# The Dunham coefficient $Y_{01}$ and its difference from $B_e$

## Problem

A diatomic molecule of reduced mass $\mu$ in a $^1\Sigma$ state has a potential $V(r)$ with its minimum at $r_e$. Energies are measured from this minimum and expressed as wavenumbers. With $\xi=(r-r_e)/r_e$ and the harmonic wavenumber $\omega_e$,

$$\frac{V}{hc}=\frac{\omega_e^2}{4B_e}\,\xi^2\left(1+a_1\xi+a_2\xi^2+a_3\xi^3+\dots\right),\qquad B_e=\frac{\hbar}{4\pi c\mu r_e^2}.$$

The Dunham coefficients are defined by the expansion of the term values in the vibrational and rotational quantum numbers $v$ and $J$,

$$T=\sum_{l,m}Y_{lm}\left(v+\tfrac12\right)^l\,[J(J+1)]^m .$$

Show by two independent methods that, through relative order $(B_e/\omega_e)^2$,

$$Y_{01}=B_e\left(1+\frac{B_e^2}{2\omega_e^2}\,S\right),\tag{1}$$

$$S=15+14a_1-9a_2+15a_3-23a_1a_2+\tfrac{21}{2}\left(a_1^2+a_1^3\right).\tag{2}$$

State what each method assumes. Check the result on a solvable potential and evaluate it for a model of ground-state H₂.

## Common starting point

Write the radial wavefunction as $\psi/r$, and let primes denote derivatives with respect to $\xi$. The radial Schrödinger equation is

$$-B_e\psi''+\left[\frac{V}{hc}+\frac{B_eJ(J+1)}{(1+\xi)^2}\right]\psi=T\psi .$$

Introduce the dimensionless quantities

$$\varepsilon=\frac{2B_e}{\omega_e},\qquad I=\varepsilon\left(v+\tfrac12\right),\qquad \lambda=\tfrac12\varepsilon^2J(J+1),\qquad E=\frac{\varepsilon T}{\omega_e}.$$

Multiplication by $\varepsilon/\omega_e$ gives

$$-\frac{\varepsilon^2}{2}\psi''+U\psi=E\psi,\qquad U=W+\frac{\lambda}{(1+\xi)^2},\tag{3}$$

where $W=\tfrac12\xi^2(1+a_1\xi+a_2\xi^2+a_3\xi^3+\dots)$. The coefficient of $J(J+1)$ in $T$ is the rotational constant of level $v$. Since $\varepsilon\omega_e/2=B_e$, it is

$$B_v=\sum_l Y_{l1}\left(v+\tfrac12\right)^l=B_e\left.\frac{\partial E}{\partial\lambda}\right|_{\lambda=0}.\tag{4}$$

Thus $Y_{01}$ is the part of $B_v$ that does not depend on $I$. In these variables the statement to be proved is $Y_{01}/B_e=1+\varepsilon^2S/8$.

## Route 1: two-term WKB contour quantisation

### Step 1. The WKB series

Put $\psi=\exp\left[(i/\varepsilon)\int P\,d\xi\right]$ and $p^2=2(E-U)$. Equation (3) becomes

$$P^2-i\varepsilon P'=p^2 .$$

Insert $P=p+\varepsilon P_1+\varepsilon^2P_2+\dots$ and compare powers of $\varepsilon$. The first order gives $2pP_1=ip'$, and the second gives $2pP_2+P_1^2=iP_1'$. Hence

$$P_1=\frac{ip'}{2p},\qquad P_2=\frac{3p'^2}{8p^3}-\frac{p''}{4p^2}.$$

With $p'=-U'/p$, the second of these can be rearranged as

$$P_2=\frac{U''}{4p^3}+\frac{5U'^2}{8p^5}=\frac{U''}{24p^3}+\frac{5}{24}\left(\frac{U'}{p^3}\right)'.\tag{5}$$

### Step 2. The quantisation condition

Take a counterclockwise contour in the complex $\xi$ plane around the two turning points and the $v$ nodes of $\psi$. Cut the plane between the turning points, so that $p$ is single-valued on the contour, and choose the branch with $\oint p\,d\xi>0$. The argument principle gives $\oint(\psi'/\psi)\,d\xi=2\pi iv$, that is,

$$\oint P\,d\xi=2\pi\varepsilon v .$$

Split $P$ into parts $P_+$ and $P_-$ that are even and odd in $\varepsilon$. The odd part of the equation for $P$ reads $P_-=(i\varepsilon/2)(\ln P_+)'$. Now $\ln P_+$ is $\ln p$ plus a series of single-valued terms, and $\ln p$ increases by $2\pi i$ around the two simple zeros of $p^2$. All odd orders together therefore contribute $-\pi\varepsilon$, which turns $v$ into $v+\tfrac12$.

The total derivative in (5) integrates to zero, and $p^{-3}=-\partial p^{-1}/\partial E$. The condition becomes

$$I=\frac{1}{2\pi}\oint p\,d\xi-\frac{\varepsilon^2}{24}\,\frac{\partial}{\partial E}\,\frac{1}{2\pi}\oint\frac{U''}{p}\,d\xi+O(\varepsilon^4).\tag{6}$$

The contour can be held fixed while the turning points merge at the bottom of the well. Each integral is therefore analytic in $E$ and $\lambda$ there. Inverting (6) gives $E$ as a power series in $I$, $\lambda$ and $\varepsilon^2$, which is the Dunham expansion.

### Step 3. The integrals near the bottom of the well

Let $\xi_0$ be the minimum of $U$, including the centrifugal term, and write $x=\xi-\xi_0$:

$$U=U_0+\tfrac12kx^2\left(1+b_1x+b_2x^2+\dots\right).$$

Define $y=x(1+b_1x+b_2x^2+\dots)^{1/2}$, so that $U-U_0=\tfrac12ky^2$. Reversion of the series gives

$$x=y-\tfrac12b_1y^2+\left(\tfrac58b_1^2-\tfrac12b_2\right)y^3+\dots$$

The two factors needed in (6) are then

$$\frac{dx}{dy}=1-b_1y+\left(\tfrac{15}{8}b_1^2-\tfrac32b_2\right)y^2+\dots,$$

$$U''=k\left[1+3b_1y+\left(6b_2-\tfrac32b_1^2\right)y^2+\dots\right],$$

and their product is

$$U''\frac{dx}{dy}=k\left[1+2b_1y+\tfrac38\left(12b_2-7b_1^2\right)y^2+\dots\right].$$

Put $\eta=E-U_0$ and $y=\sqrt{2\eta/k}\,\sin\theta$. Then $p=\sqrt{2\eta}\,\cos\theta$ and $dy/p=d\theta/\sqrt k$, with $\theta$ running over one period. Odd powers of $y$ integrate to zero, and

$$\frac1{2\pi}\oint p\,dy=\frac{\eta}{\sqrt k},\qquad \frac1{2\pi}\oint\frac{dy}{p}=\frac1{\sqrt k},\qquad \frac1{2\pi}\oint\frac{y^2\,dy}{p}=\frac{\eta}{k^{3/2}}.$$

Each further factor $y^2$ brings another factor $\eta$. The derivative with respect to $E$ removes the constant term of the second integral in (6), leaving

$$I=\frac{1}{\sqrt k}\left[\eta-\frac{\varepsilon^2}{64}\left(12b_2-7b_1^2\right)\right]+O(\eta^2,\ \varepsilon^2\eta,\ \varepsilon^4).$$

At $I=0$ the root $\eta$ is of order $\varepsilon^2$, so all three remainders are of order $\varepsilon^4$. The part of $E$ independent of $I$ is

$$E\big|_{I=0}=U_0+\frac{\varepsilon^2}{64}\left(12b_2-7b_1^2\right)+O(\varepsilon^4).\tag{7}$$

### Step 4. The dependence on rotation

By (4), the quantities $U_0$, $b_1$ and $b_2$ are needed to first order in $\lambda$. The centrifugal term is

$$\lambda\left(1-2\xi+3\xi^2-4\xi^3+5\xi^4-\dots\right),$$

so $U'=0$ gives $\xi_0=2\lambda+O(\lambda^2)$. Re-expanding $U$ about this point gives, to first order in $\lambda$,

$$U_0=\lambda,\qquad k=1+6\lambda(1+a_1),$$

$$kb_1=a_1+8\lambda(a_2-1),\qquad kb_2=a_2+10\lambda(a_3+1).$$

Divide the last two expressions by $k$ and differentiate at $\lambda=0$, where $b_1=a_1$ and $b_2=a_2$:

$$\frac{db_1}{d\lambda}=8(a_2-1)-6a_1(1+a_1),\qquad \frac{db_2}{d\lambda}=10(a_3+1)-6a_2(1+a_1).$$

It follows that

$$\frac{d}{d\lambda}\left(12b_2-7b_1^2\right)=120+112a_1-72a_2+120a_3-184a_1a_2+84\left(a_1^2+a_1^3\right)=8S .$$

Equations (4) and (7) now give

$$\boxed{\frac{Y_{01}}{B_e}=1+\frac{\varepsilon^2}{8}S+O(\varepsilon^4)}$$

which is (1), because $\varepsilon^2/8=B_e^2/(2\omega_e^2)$. With the first term of (6) alone, (7) would reduce to $U_0$ and give $Y_{01}=B_e$. The whole correction at this order comes from the second WKB term.

## Route 2: hypervirial relations and the Hellmann–Feynman theorem

### Step 1. The rotational constant as an expectation value

Let $\psi$ now be the real, normalised eigenfunction of (3) for $\lambda=0$, and define the moments $M_n=\langle\xi^n\rangle$. For a non-degenerate level, the Hellmann–Feynman theorem turns (4) into

$$\frac{B_v}{B_e}=\left\langle\frac1{(1+\xi)^2}\right\rangle=1-2M_1+3M_2-4M_3+5M_4-\dots\tag{8}$$

### Step 2. The orders of the moments

With $\xi=\sqrt\varepsilon\,z$, the Hamiltonian divided by $\varepsilon$ is

$$-\frac12\frac{d^2}{dz^2}+\frac{z^2}{2}+\frac12\sum_{j\ge1}a_j\,\varepsilon^{j/2}z^{j+2}.$$

This is a harmonic oscillator with a perturbation in powers of $\sqrt\varepsilon$. It is unchanged when $z$ and $\sqrt\varepsilon$ both change sign. Hence $\langle z^n\rangle$ is even in $\sqrt\varepsilon$ for even $n$ and odd for odd $n$.

At fixed $v$, therefore, $M_1$ and $M_2$ are $O(\varepsilon)$, $M_3$ and $M_4$ are $O(\varepsilon^2)$, and all higher moments are $O(\varepsilon^3)$. The same symmetry gives $E=I+O(\varepsilon^2)$, with $I$ of order $\varepsilon$. The terms displayed in (8) thus suffice through order $\varepsilon^2$.

### Step 3. Relations between the moments

Differentiate $\rho=\psi^2$ three times and use $\varepsilon^2\psi''=2(W-E)\psi$. This gives

$$\frac{\varepsilon^2}{4}\rho'''=2(W-E)\rho'+W'\rho .$$

Multiply by $\xi^n$ and integrate by parts. In each order of perturbation theory $\rho$ is a polynomial times a Gaussian in $z$, so the boundary terms vanish. The result is the hypervirial relation

$$2nE\,M_{n-1}+\frac{\varepsilon^2}{4}n(n-1)(n-2)\,M_{n-3}=\left\langle 2n\,\xi^{n-1}W+\xi^nW'\right\rangle,$$

in which terms with a vanishing coefficient are absent. For $n=0,1,2,3$, with terms of order $\varepsilon^3$ dropped, it reads

$$0=M_1+\tfrac32a_1M_2+2a_2M_3+\tfrac52a_3M_4,\tag{9}$$

$$2E=2M_2+\tfrac52a_1M_3+3a_2M_4,\tag{10}$$

$$4EM_1=3M_3+\tfrac72a_1M_4,\tag{11}$$

$$6EM_2+\tfrac32\varepsilon^2=4M_4.\tag{12}$$

### Step 4. Solution through second order

To first order, (10) gives $M_2=I$, and (9) then gives $M_1=-\tfrac32a_1I$. These values suffice on the left of (11) and (12), where they are multiplied by $E$. Solving (12) first and (11) next,

$$M_4=\tfrac32I^2+\tfrac38\varepsilon^2,\qquad M_3=-a_1\left(\tfrac{15}{4}I^2+\tfrac7{16}\varepsilon^2\right).\tag{13}$$

To obtain $M_2$ to second order from (10), the energy is needed to that order. Apply the Hellmann–Feynman theorem to the potential coefficients:

$$\frac{\partial E}{\partial a_1}=\tfrac12M_3,\qquad \frac{\partial E}{\partial a_2}=\tfrac12M_4 .$$

The derivatives with respect to $a_3,a_4,\dots$ are $O(\varepsilon^3)$. Integrating from the harmonic oscillator, for which $E=I$, gives

$$E=I+\left(\tfrac34a_2-\tfrac{15}{16}a_1^2\right)I^2+\frac{\varepsilon^2}{64}\left(12a_2-7a_1^2\right).\tag{14}$$

Equation (10) in the form $M_2=E-\tfrac54a_1M_3-\tfrac32a_2M_4$ then yields

$$M_2=I+\left(\tfrac{15}{4}a_1^2-\tfrac32a_2\right)I^2+\left(\tfrac7{16}a_1^2-\tfrac38a_2\right)\varepsilon^2.\tag{15}$$

### Step 5. Assembly

Use (9) to eliminate $M_1$ from (8):

$$\frac{B_v}{B_e}=1+3(1+a_1)M_2+4(a_2-1)M_3+5(1+a_3)M_4+O(\varepsilon^3).$$

Insert (13) and (15). The terms in $\varepsilon^2$ that do not contain $I$ have the coefficient

$$3(1+a_1)\left(\tfrac7{16}a_1^2-\tfrac38a_2\right)-\tfrac74a_1(a_2-1)+\tfrac{15}{8}(1+a_3)=\frac S8 .$$

Collecting the terms in $I$ and $I^2$ as well,

$$\boxed{\frac{B_v}{B_e}=1+\frac{\varepsilon^2}{8}S+3(1+a_1)I+\tfrac32QI^2+O(\varepsilon^3)}$$

with

$$Q=5+10a_1-3a_2+5a_3-13a_1a_2+\tfrac{15}{2}\left(a_1^2+a_1^3\right).$$

The part independent of $I$ is again (1). The other terms give the leading values

$$Y_{11}=\frac{6B_e^2}{\omega_e}(1+a_1),\qquad Y_{21}=\frac{6B_e^3}{\omega_e^2}\,Q .$$

The two routes also agree on the constant term of $T$: both (7) at $\lambda=0$ and (14) at $I=0$ give $Y_{00}=B_e(12a_2-7a_1^2)/32$.

## What each route assumes

**Both routes.**

- The nuclei move non-relativistically on a single potential curve, with no electronic angular momentum. The same constant $\mu$ appears in the vibrational and the centrifugal term. Equation (1) is a property of (3), and corrections to that Hamiltonian are outside it.
- The minimum has positive curvature, and the levels considered lie in this well.
- The expansion is a formal series for $\varepsilon\to0$ at fixed $a_j$, $v$ and $J$. Its convergence is neither used nor claimed.
- $Y_{01}$ is a coefficient of that series. The value $I=0$ corresponds to $v=-\tfrac12$ and is not a level.

**Route 1.**

- $U$ is analytic in a complex neighbourhood of the well that contains the contour and excludes the pole at $\xi=-1$.
- The contour encloses two simple turning points and the $v$ nodes, and no other zero of $p^2$ or $\psi$.
- A single branch of the WKB series represents $\psi$ along the whole contour and may be integrated term by term.

On these premises the odd orders drop out of (6), so the first term omitted from $Y_{01}/B_e$ is $O(\varepsilon^4)$.

**Route 2.**

- $W$ has a Taylor expansion on the real axis. No continuation to complex $\xi$ and no turning points are used.
- Non-degenerate perturbation theory about the harmonic oscillator applies. The end point $r=0$, at $z=-1/\sqrt\varepsilon$, is moved to $-\infty$, which removes the boundary terms.
- The expansion of $(1+\xi)^{-2}$ may be averaged term by term.

As carried out here, this route bounds the remainder by $O(\varepsilon^3)$. The absence of an $\varepsilon^3$ term in $Y_{01}/B_e$ follows from Route 1.

## Check on the Kratzer potential

For $W=\xi^2/[2(1+\xi)^2]$ the coefficients are $a_1=-2$, $a_2=3$ and $a_3=-4$, so (2) gives $S=-4$. With $s=1+\xi$,

$$U=\frac12-\frac1s+\frac{1+2\lambda}{2s^2}.$$

This is a Coulomb problem with an effective angular momentum $L$ defined by $L(L+1)=(1+2\lambda)/\varepsilon^2$. Its levels are

$$E=\frac12-\frac{1}{2\varepsilon^2(v+L+1)^2}=\frac12-\frac12\left(I+\sqrt{1+2\lambda+\varepsilon^2/4}\right)^{-2}.$$

Equation (4) at $I=0$ gives

$$\frac{Y_{01}}{B_e}=\left(1+\frac{\varepsilon^2}{4}\right)^{-2}=1-\frac{\varepsilon^2}{2}+O(\varepsilon^4),$$

in agreement with $1+\varepsilon^2S/8$.

## A model of ground-state H₂

Take two atoms of mass 1.008 amu, so that $\mu$ is half this mass. Assume a Morse curve,

$$W=\frac{\left(1-e^{-\beta\xi}\right)^2}{2\beta^2},$$

with the assumed model parameters $r_e$ = 0.74 Å, $\omega_e$ = 4400 cm⁻¹ and $\beta$ = 1.4. Expansion gives $a_1=-\beta$, $a_2=\tfrac7{12}\beta^2$ and $a_3=-\tfrac14\beta^3$, so that

$$S=15-14\beta+\tfrac{21}{4}\beta^2-\tfrac56\beta^3 .$$

| Quantity | Value for the model |
|---|---|
| $B_e$ | 61.080 cm⁻¹ |
| $\varepsilon$ | 0.0278 |
| $S$ | 3.40 |
| $(Y_{01}-B_e)/B_e$ | 3.28 × 10⁻⁴ |
| $Y_{01}-B_e$ | 0.0200 cm⁻¹ |
| $Y_{01}$ | 61.101 cm⁻¹ |

A bond length calculated by identifying $Y_{01}$ with $B_e$ would be shorter than the model's $r_e$ by 1.21 × 10⁻⁴ Å.

A Kratzer curve with the same $B_e$ and $\omega_e$ gives $Y_{01}-B_e$ = −0.0235 cm⁻¹, which has the opposite sign. For $S\neq0$, the relative difference between $Y_{01}$ and $B_e$ is of order $(B_e/\omega_e)^2$, and its coefficient and sign are set by $a_1$, $a_2$ and $a_3$.

The difference $Y_{01}-B_e$ for a Morse curve falls steadily with $\beta$ and changes sign at $\beta$ = 2.44, as the plot of (1) at fixed $B_e$ = 61.080 cm⁻¹ and $\omega_e$ = 4400 cm⁻¹ shows. At $\beta=2$ the Morse curve has the same $a_1$ as the Kratzer curve, yet its difference is still positive, so the opposite signs there come from $a_2$ and $a_3$.

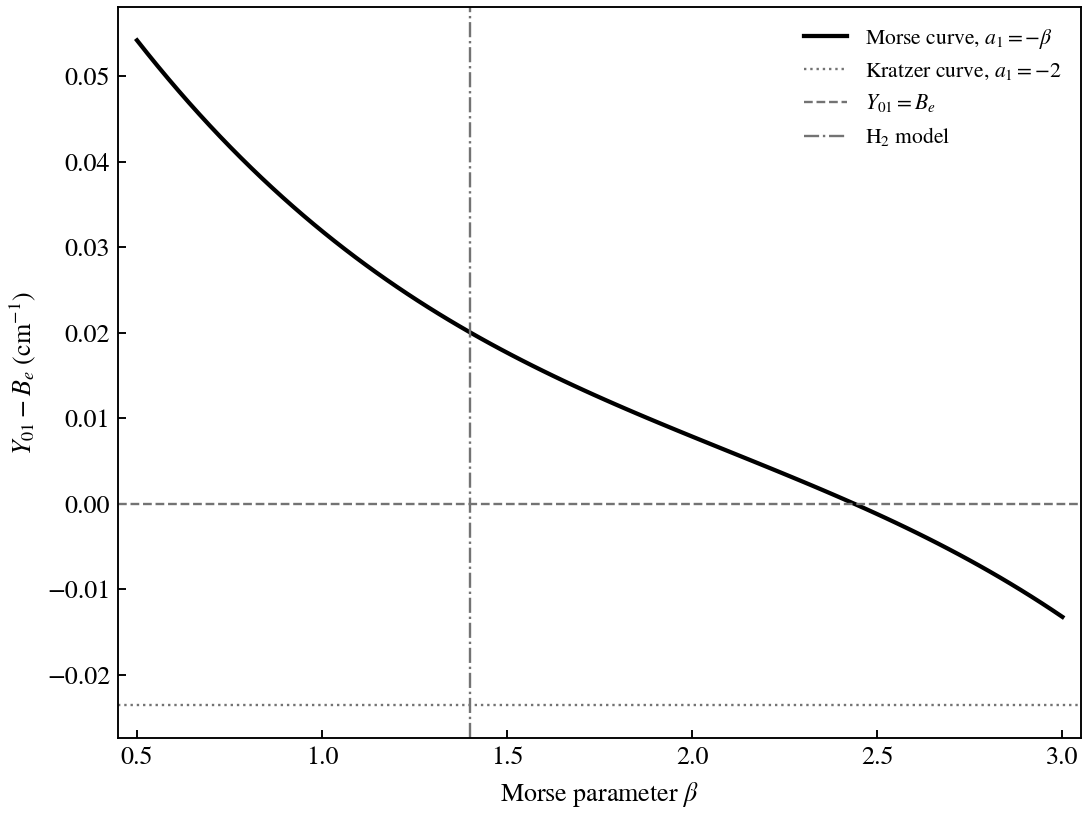

